\section*{How does a barrier's lifetime scale with the tolerated copper dose?}

I can tolerate 10¹¹ Cu atoms per cm$^2$ behind a 30 nm silicon nitride cap. Is the lifetime simply of order $L^2/D$? How much would a stricter limit or a thicker cap change it?

\section*{Answer}

Model the cap as a uniform, initially copper-free slab of thickness $L$ obeying $\partial_tC=D\,\partial_x^2C$ with constant $D$. Fix $C(0,t)=C_0$ and a perfect sink, $C(L,t)=0$. Failure occurs at $t_c$, when the transmitted dose per area $Q$ reaches $Q_c$.

\textbf{Dimensions.} Linearity in $C_0$ and dimensional analysis give
\begin{equation}
Q=C_0L\,f(u),\qquad u=\frac{L^2}{4Dt},
\end{equation}
so one parameter, $\epsilon$, selects the regime:
\begin{equation}
t_c=\frac{L^2}{4Du_c},\qquad f(u_c)=\epsilon\equiv\frac{Q_c}{C_0L}.
\end{equation}
The Laplace-transformed concentration is $C_0\sinh[q(L-x)]/(s\sinh qL)$, with $q=\sqrt{s/D}$. The exit flux $J=-D\,\partial_xC$ and its time integral therefore transform to
\begin{equation}
\hat J=\frac{C_0}{q\sinh qL},\qquad \hat Q=\frac{\hat J}{s}.
\end{equation}

\textbf{Small dose.} Expanding in $e^{-qL}$ and inverting termwise gives
\begin{equation}
J=2C_0\sqrt{\frac{D}{\pi t}}\sum_{n\ge0}e^{-(2n+1)^2u},\qquad
f=\frac{1}{\sqrt\pi}\sum_{n\ge0}\int_u^\infty\frac{e^{-(2n+1)^2v}}{v^{3/2}}\,dv.
\end{equation}
For $u\gg1$, the terms $n\ge1$ are of relative order $e^{-8u}$. Integrating the first by parts,
\begin{equation}
f=\frac{e^{-u}}{\sqrt\pi\,u^{3/2}}\left[1-\frac{3}{2u}+O(u^{-2})\right].
\end{equation}
With $\Lambda=\ln[1/(\sqrt\pi\,\epsilon)]$, the threshold condition becomes $\Lambda=u_c+\frac32\ln u_c+3/(2u_c)+\dots$. Iteration for $\Lambda\gg1$ yields
\begin{equation}
u_c=\Lambda-\frac32\ln\Lambda+\frac{9\ln\Lambda-6}{4\Lambda}+\dots
\label{early}
\end{equation}
The lifetime thus depends logarithmically on the tolerated dose.

\textbf{Large dose.} Summing the residues of $\hat Qe^{st}$ at $s=0$ and $s=-n^2\pi^2D/L^2$ gives
\begin{equation}
f=\frac1{4u}-\frac16-\frac{2}{\pi^2}\sum_{n\ge1}\frac{(-1)^n}{n^2}e^{-n^2\pi^2/(4u)}.
\label{modes}
\end{equation}
For $\epsilon\gg1$, therefore,
\begin{equation}
t_c=\frac{Q_cL}{DC_0}+\frac{L^2}{6D}-\frac{2L^2}{\pi^2D}\,e^{-\pi^2(\epsilon+1/6)}+\dots
\end{equation}
The first term is the steady permeation time, the second the time lag.

\textbf{Crossover.} These two terms are equal at $\epsilon=1/6$, that is, at thickness $L_*=6Q_c/C_0$. Thin caps have $t_c\propto L$; for $L\gg L_*$, $t_c\propto L^2/\ln(L/L_*)$ to leading order. Since $\epsilon$ does not contain $D$, $t_c\propto1/D$ in both regimes.

Define $m=-d\ln f/d\ln u$ at $u_c$. Differentiating $f(u_c)=\epsilon$ gives
\begin{equation}
\frac{\partial\ln t_c}{\partial\ln Q_c}=-\frac{\partial\ln t_c}{\partial\ln C_0}=\frac1m,\qquad
\frac{\partial\ln t_c}{\partial\ln L}=2-\frac1m.
\end{equation}
The expansions above give $m\simeq u_c+3/2$ for small $\epsilon$ and $m\simeq1+1/(6\epsilon)$ for large $\epsilon$.

\textbf{Your cap.} The crossover lies at $C_0=6Q_c/L$ = 2.00 × 10¹⁷ cm$^{-3}$. Assume $D$ = 10⁻²¹ cm$^2$/s and the three entry concentrations below; the results belong to this model rather than to a measured nitride. Solving $f(u_c)=\epsilon$ with Eq.~\eqref{modes} gives:

\begin{center}
\begin{tabular}{ccccc}
$C_0$ (cm$^{-3}$) & $\epsilon$ & $u_c$ & $t_c$ (s) & $2-1/m$\\
\hline
10¹⁶ & 3.33 & 0.0714 & 3.15 × 10¹⁰ & 1.05\\
10¹⁸ & 0.0333 & 1.59 & 1.41 × 10⁹ & 1.63\\
10²⁰ & 3.33 × 10⁻⁴ & 4.83 & 4.66 × 10⁸ & 1.84
\end{tabular}
\end{center}

For the last row, Eq.~\eqref{early} gives $u_c$ = 4.83. The bare logarithm $\ln(1/\epsilon)$ = 8.01 would underestimate the lifetime by 40\%, while the time lag would overestimate it by a factor of 3.2. In that row, a tenfold stricter dose limit shortens the lifetime by 28\%, and doubling the thickness multiplies it by 3.59.

The full lifetime is compared with its two limiting forms in the figure, as a function of $Q_c$ for $L$ = 30 nm, $C_0$ = 10²⁰ cm$^{-3}$ and $D$ = 10⁻²¹ cm$^2$/s. Above the crossover at $Q_c=C_0L/6$ = 5.0 × 10¹³ cm$^{-2}$, it follows the sum of permeation time and time lag and becomes proportional to the dose. Well below the crossover, where your limit lies, that sum levels off at $L^2/6D$, while the full lifetime keeps falling logarithmically as the limit tightens, in agreement with Eq.~\eqref{early} (points).

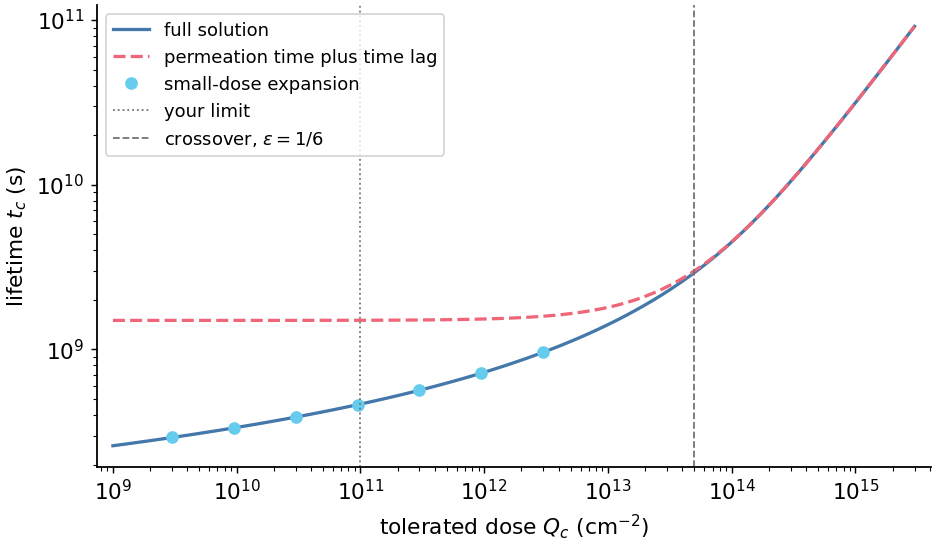

